# Where should my radial grid start?

**Question:** I compute the kinetic energy of a hydrogen-like $1s^2$ shell with nuclear charge $Z=10$ by integrating $(u')^2$, with $u=rR$ and $R$ the normalised radial function. My logarithmic grid starts at $r_0=0.02$ bohr. How do I choose $r_0$ so that the cutoff costs less than 0.001 hartree, and should I switch to $r^2(R')^2$?

**Answer:** Both integrands give the same energy over all radii, but they place it differently, so a cutoff treats them differently. The figure shows your case: two non-interacting electrons around a point charge, nonrelativistic, with an exact kinetic energy of 100 hartree.

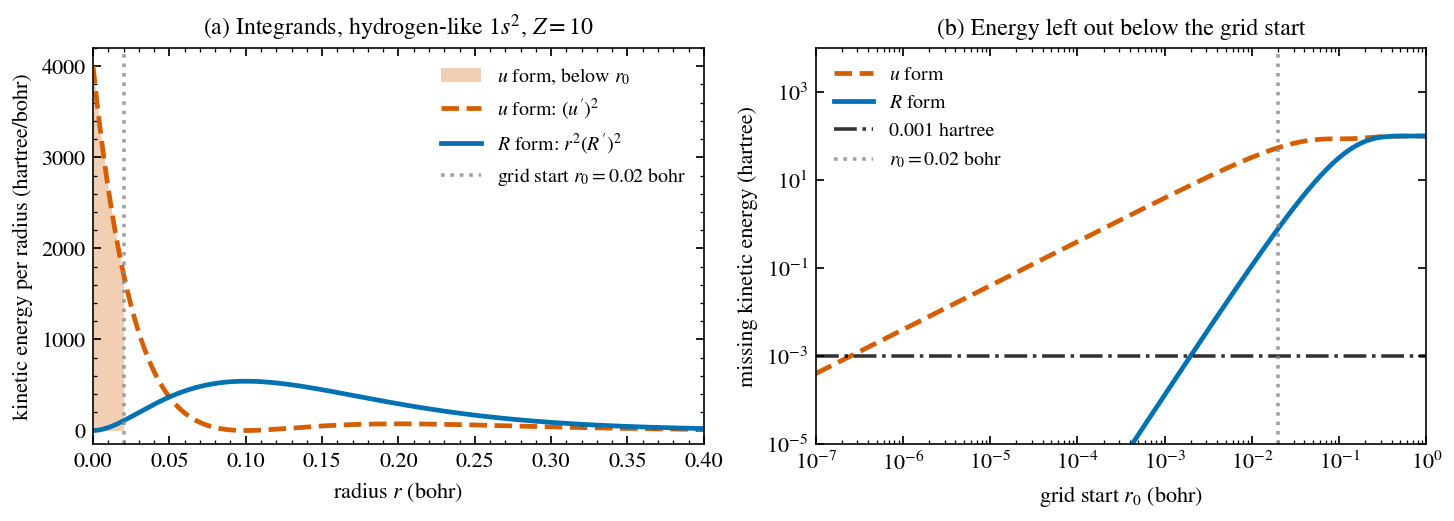

Start with your present setting. The shaded area in (a) is what your grid leaves out. Treat it as a trapezoid with sides of about 4000 and 1700 hartree/bohr:

$$\tfrac12(4000+1700)\times0.02\approx57\ \text{hartree}.$$

The dashed curve sags below the trapezoid's straight top, so the true loss is slightly smaller. It is still more than half the energy.

To choose a better start, go to (b) and follow the horizontal 0.001 hartree line to your curve. Any $r_0$ to the left of that crossing meets your tolerance. For the $u$ form you can check the reading from (a): near the nucleus the integrand is about 4000 hartree/bohr, so $r_0\approx0.001/4000=2.5\times10^{-7}$ bohr. The solid curve's crossing, at about 0.002 bohr, is the start you need for the $R$ form.

The slopes tell you what a stricter tolerance costs. On their straight parts, the dashed curve falls one decade per decade of $r_0$, and the solid curve falls three. For a tolerance 1000 times tighter, the $R$ form needs a start 10 times smaller, and the $u$ form one 1000 times smaller.

On a logarithmic grid, that is affordable. The two crossings are about 3.9 decades apart, so with a step of 0.01 in $\ln r$ the $u$ form needs about $3.9\times2.303/0.01\approx900$ extra points.

You can also keep your $u$ code and avoid those points. The integrands differ by a total derivative, $r^2(R')^2=(u')^2-(rR^2)'$, so integrating from $r_0$ outwards gives

$$\int_{r_0}^{\infty}r^2(R')^2\,dr=\int_{r_0}^{\infty}(u')^2\,dr+r_0R(r_0)^2 .$$

Add that last term, one number from your first grid point, and your cutoff error drops from the dashed curve to the solid one. At $r_0=0.02$ bohr, follow the dotted line down to see what remains: still far too much for your tolerance, so move the start as well.

**My choice:** use the $R$ form, or the $u$ form with the added term, and start at 0.002 bohr divided by $(Z/10)^{5/3}$, or a little below. The division matters when you change nucleus: close in, the $R$ integrand is $4Z^5r^2$, so the loss grows as $Z^5r_0^3$. Then refine the step separately, since (b) shows only the cutoff error.